Dear colleague,

Thermal radiation in $M$ modes of frequency $\nu$, with mean energy $\bar E$, has the energy variance $h\nu\bar E+\bar E^2/M$. For a receiver of bandwidth $B$ that integrates for a time $\tau$, the second term gives the radiometer equation $\delta T=T/\sqrt{B\tau}$. I derive both for you from a model of two modes and its extension to $M$ modes, with numbers for your frequency of 1.4 GHz.

## Premises, and one mode

I take the field to be a set of independent harmonic modes in equilibrium with walls at temperature $T$. The walls absorb and emit photons, so the chemical potential is zero. Energy is measured from the ground state: a mode holding $n$ photons has energy $nh\nu$. A bar denotes the ensemble mean, and $\operatorname{var}Y=\overline{Y^2}-\bar Y^2$. Derivatives with respect to $T$ are taken at fixed mode frequencies. With Planck's constant $h$ and Boltzmann's constant $k$, define

$$x=\frac{h\nu}{kT},\qquad q=e^{-x}.$$

If $g_N$ states hold $N$ photons of frequency $\nu$, the probability of that count is $P(N)=g_Nq^N/Z$, with $Z=\sum_N g_Nq^N$. Each application of $q\,d/dq$ to the sum brings down a factor $N$, so

$$\bar N=q\frac{d}{dq}\ln Z,\qquad \operatorname{var}N=\left(q\frac{d}{dq}\right)^2\ln Z. \tag{1}$$

A single mode has one state for each photon number, and $Z_1=1/(1-q)$. Its occupation follows the geometric law $(1-q)q^n$, and (1) gives

$$\bar n=\frac{q}{1-q}=\frac{1}{e^x-1},\qquad \operatorname{var}n=\frac{q}{(1-q)^2}=\bar n+\bar n^2. \tag{2}$$

## Two modes

The smallest system in which photons can be shared among modes has two of them. Give both the same frequency, as for the two polarisations of one wave, and let your detector record the total $N=n_1+n_2$. A state is specified by the two occupations. For a given $N$, the occupation $n_1$ runs from 0 to $N$, so $g_N=N+1$ and

$$Z_2=\sum_{N=0}^\infty (N+1)q^N=\frac{1}{(1-q)^2},\qquad P(N)=(N+1)(1-q)^2q^N.$$

Equation (1) then yields

$$\bar N=\frac{2q}{1-q},\qquad \operatorname{var}N=\frac{2q}{(1-q)^2}=\bar N+\frac{\bar N^2}{2}. \tag{3}$$

Compared with (2), the term linear in the mean keeps its coefficient, while the quadratic term is divided by the number of modes.

For numbers, choose $q=1/2$, which puts one photon on average into each mode. At 1.4 GHz this is the temperature $T_1=h\nu/(k\ln 2)$ = 96.9 mK. The distribution becomes $P(N)=(N+1)/2^{N+2}$, with mean 2 and variance 4. Each of the two terms in (3) contributes 2.

The quadratic term comes from the way the states were counted. Replace $g_N=N+1$ by the Boltzmann weight $2^N/N!$, in which each particle chooses its mode independently and the $N!$ permutations are divided out. Then $Z=e^{2q}$, and (1) gives a mean and a variance that both equal $2q$. The quadratic term has disappeared.

## Any number of modes

For $M$ modes of one frequency, a state is an arrangement of $N$ photons and $M-1$ dividers in a row. There are $\binom{N+M-1}{N}$ such arrangements. The partition function is the product $Z_M=(1-q)^{-M}$, and the count follows the negative binomial law

$$P(N)=\binom{N+M-1}{N}(1-q)^Mq^N. \tag{4}$$

Since $\ln Z_M=M\ln Z_1$, the mean and the variance are $M$ times those in (2). Eliminating $\bar n$ through $\bar N=M\bar n$ gives

$$\operatorname{var}N=\bar N+\frac{\bar N^2}{M}. \tag{5}$$

The generating function of (4) is

$$G(s)=\sum_N P(N)s^N=\left(\frac{1-q}{1-qs}\right)^M=\left[1+\frac{\bar N(1-s)}{M}\right]^{-M}. \tag{6}$$

As $M\to\infty$ at fixed $\bar N$, it tends to $e^{-\bar N(1-s)}$, the generating function of the Poisson law, whose variance equals its mean.

The table holds the mean at $\bar N$ = 2 and varies the number of modes. This fixes $q=\bar N/(\bar N+M)$, and with it the temperature at your frequency. The last two columns set the sum $\sum_N(N-\bar N)^2P(N)$ beside formula (5).

| $M$ | $T$ (mK) | $P(0)$ | $P(1)$ | $P(2)$ | $P(3)$ | Summed variance | Formula (5) |
|---|---|---|---|---|---|---|---|
| 1 | 166 | 0.333 | 0.222 | 0.148 | 0.0988 | 6 | 6 |
| 2 | 96.9 | 0.250 | 0.250 | 0.188 | 0.125 | 4 | 4 |
| 10 | 37.5 | 0.162 | 0.269 | 0.247 | 0.164 | 2.40 | 2.40 |
| $\to\infty$ | $\to 0$ | 0.135 | 0.271 | 0.271 | 0.180 | 2 | 2 |

At the same mean count, fewer modes give you a larger variance and a larger chance of recording no photon.

## Comparison with Einstein's formula

The general statement holds for any system in the canonical ensemble whose energy levels do not depend on $T$. With $\beta=1/kT$ and $Z=\sum e^{-\beta E}$ summed over states, the mean energy is $\bar E=-\partial\ln Z/\partial\beta$. A second derivative gives the variance:

$$\operatorname{var}E=\frac{\partial^2\ln Z}{\partial\beta^2}=kT^2\frac{d\bar E}{dT}. \tag{7}$$

The partition function of the field factorises over modes, so (7) applies separately to any set of modes that you select with a filter.

Select a band of width $\Delta\nu$ in an empty cavity of volume $V$ with periodic boundaries. The allowed wave vectors have density $V/(2\pi)^3$, and each carries two polarisations. With $c$ the speed of light, the band is a spherical shell of radius $2\pi\nu/c$ and thickness $2\pi\,\Delta\nu/c$. It contains

$$M=\frac{8\pi V\nu^2\,\Delta\nu}{c^3} \tag{8}$$

modes. Here I assume a cavity large enough for the wave vectors to be counted as a continuum. I also assume $\Delta\nu\ll\nu$ and $h\,\Delta\nu\ll kT$, and assign one frequency and one occupation to the whole band.

The mean energy is $\bar E=Mh\nu/(e^x-1)$. Because $dx/dT=-x/T$, equation (7) becomes

$$\operatorname{var}E=M(h\nu)^2\frac{e^x}{(e^x-1)^2}=h\nu\bar E+\frac{\bar E^2}{M}. \tag{9}$$

This is Einstein's fluctuation formula. With $E=h\nu N$ it is (5) multiplied by $(h\nu)^2$, so the temperature derivative and the counting of states agree. For the two-mode model at $T_1$, where $e^x=2$, the derivative gives $4(h\nu)^2$, which matches the variance of 4 found from the distribution.

Each term of (9) is the whole variance of a simpler model. Independent particles of energy $h\nu$ with Poisson counts have $\operatorname{var}E=(h\nu)^2\bar N=h\nu\bar E$, which makes the first term the **particle term**. A classical wave mode has an energy $\varepsilon$ with the Boltzmann density $e^{-\varepsilon/kT}/kT$, whose mean is $kT$ and whose variance is $(kT)^2$. A set of $M$ independent classical modes therefore has $\bar E=MkT$ and $\operatorname{var}E=\bar E^2/M$, which makes the second term the **wave term**.

The ratio of the wave term to the particle term is $\bar E/(Mh\nu)=\bar n$, whatever the number of modes. The two are equal at $T_1$, and the wave term is the larger above that temperature.

## The whole spectrum

The law (4) was derived for a common value of $q$. Across the whole spectrum $q$ varies, so I add the means and variances (2) of the independent modes, weighted with the mode density from (8). Expand

$$\bar n=\sum_{l=1}^\infty e^{-lx},\qquad \bar n+\bar n^2=-\frac{d\bar n}{dx}=\sum_{l=1}^\infty l\,e^{-lx},$$

and integrate term by term, using $\int_0^\infty x^2e^{-lx}dx=2/l^3$. In terms of the Riemann function $\zeta(p)=\sum_{l\ge1}l^{-p}$,

$$\bar N=16\pi V\left(\frac{kT}{hc}\right)^3\zeta(3),\qquad \operatorname{var}N=16\pi V\left(\frac{kT}{hc}\right)^3\zeta(2).$$

Volume and temperature cancel in the ratio:

$$\frac{\operatorname{var}N}{\bar N}=\frac{\zeta(2)}{\zeta(3)}. \tag{10}$$

Its value is 1.368. The particle term contributes 1 to this ratio and the wave term contributes 0.368, so the particle term is the larger for the total photon number of a cavity.

## Your receiver

My model receiver accepts one polarisation of one travelling wave through a rectangular passband of width $B$. It records the energy $E$ that arrives in a time $\tau$, with constant gain and, for now, with every photon counted. I treat the record as one period of a field of period $\tau$. Its modes are then Fourier components spaced by $1/\tau$, which I take to be independent and thermal. For whole-number values of $B\tau$, the passband holds

$$M=B\tau \tag{11}$$

modes.

To connect this with the cavity count, consider a beam of cross-section $A$, which fills a volume $V=Ac\tau$ during the record. Keeping one polarisation and a small solid angle $\Omega$ about the beam axis multiplies (8) by $\Omega/8\pi$. With $\Delta\nu=B$ and wavelength $\lambda=c/\nu$, the result is $(A\Omega/\lambda^2)B\tau$. The count (11) thus corresponds to a beam with $A\Omega=\lambda^2$.

Define the temperature resolution $\delta T$ as the standard deviation of the recorded energy divided by the slope of its mean. Equation (7) eliminates the slope:

$$\delta T=\frac{\sqrt{\operatorname{var}E}}{d\bar E/dT}=\frac{kT^2}{\sqrt{\operatorname{var}E}}.$$

Insert (9), written with $e^x/(e^x-1)^2=1/[4\sinh^2(x/2)]$, and use (11):

$$\delta T=\frac{T}{\sqrt{B\tau}}\,S(x),\qquad S(x)=\frac{\sinh(x/2)}{x/2}=1+\frac{x^2}{24}+\dots \tag{12}$$

For $x\to0$ this is the radiometer equation, $\delta T=T/\sqrt{B\tau}$. The wave term by itself, with the classical mean $\bar E=MkT$, gives the same expression.

For numbers, I represent the source and the receiver noise together by one thermal input at an assumed temperature of 100 K, and I assume a bandwidth of 20 MHz. The results belong to this model receiver. At 1.4 GHz it has $x$ = 6.72 × 10⁻⁴, and each mode holds $\bar n$ = 1488 photons on average. The first row of the table is the two-mode model.

| $\tau$ | $M$ | $\bar N$ | $\delta T$ (K) |
|---|---|---|---|
| 100 ns | 2 | 2980 | 70.7 |
| 1 ms | 20000 | 2.98 × 10⁷ | 0.707 |
| 1 s | 2.00 × 10⁷ | 2.98 × 10¹⁰ | 0.0224 |

In every row, the particle term supplies a fraction $1/(1+\bar n)$ = 6.72 × 10⁻⁴ of the variance. The ratio $\operatorname{var}N/\bar N=1+\bar n$ is 1489 in your band, against 1.368 for the whole spectrum. If you assigned Poisson errors to the photons of the longest record, you would predict a resolution of 0.580 mK. The model gives 22.4 mK, which is larger by the factor $\sqrt{1+\bar n}$ = 38.6.

The input temperature $T$ is varied in the plot at your fixed frequency of 1.4 GHz, and the resolution is given in units of $T/\sqrt{B\tau}$, which removes its dependence on the number of modes. Well below $T_1$ = 96.9 mK the particle term dominates, so the Poisson estimate follows the full result (12) and both lie above the radiometer equation. Above $T_1$ the full result settles on the radiometer equation, while the Poisson estimate keeps falling and is too small by the factor 38.6 at the assumed 100 K.

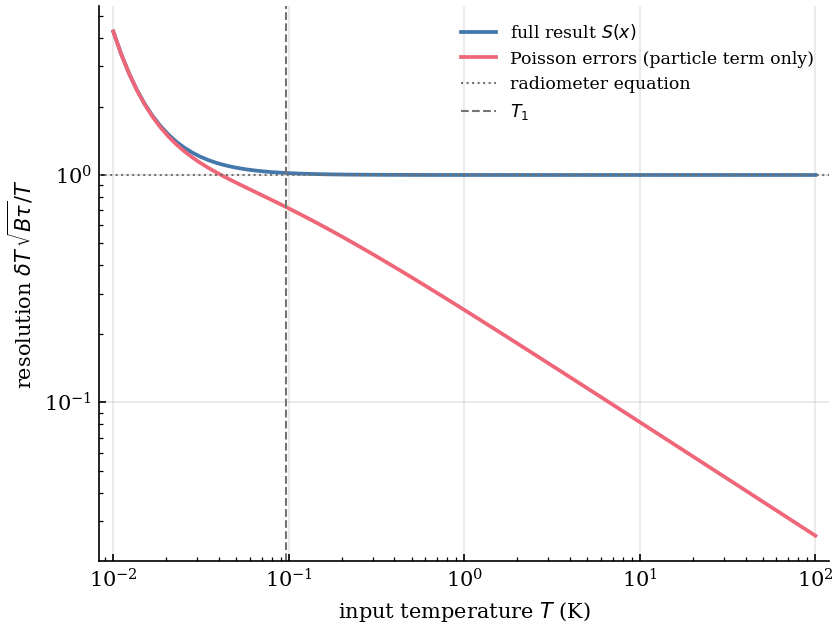

The assumption of one frequency for the whole passband can be removed. Give each mode $j$ its own $x_j$. Adding the variances gives $\operatorname{var}E=(kT)^2\sum_j S(x_j)^{-2}$, so $\delta T=T\,[\sum_j S(x_j)^{-2}]^{-1/2}$. The power series of $S$ has no negative coefficient, so $S$ rises from 1 as $x$ increases. Therefore

$$1\le\frac{\delta T\,\sqrt{B\tau}}{T}\le S(x_+),\qquad x_+=\frac{h(\nu+B/2)}{kT}.$$

For the model receiver, $S(x_+)-1$ = 1.9 × 10⁻⁸. This bounds the relative error of the radiometer equation from the quantisation of the field and the width of the band together.

Finally, let your detector register each photon independently with probability $\eta$, and let the loss add no photons of its own. Each photon's factor $s$ in (6) is replaced by $1-\eta+\eta s$, which turns $\bar N$ into $\eta\bar N$. The registered count $N_d$ is again negative binomial with the same $M$, and

$$\frac{\operatorname{var}N_d}{\bar N_d^{\,2}}=\frac{1}{\eta\bar N}+\frac{1}{M}=\frac{1}{B\tau}\left(1+\frac{1}{\eta\bar n}\right).$$

A constant $\eta$ leaves the logarithmic slope of the mean with temperature unchanged, so $\delta T$ is proportional to the square root of this expression. With an assumed $\eta$ = 0.1, it exceeds the value for full detection by 0.30 percent. The efficiency enters through the particle term, while the wave term keeps the relative variance of your reading above $1/(B\tau)$ however many photons you collect.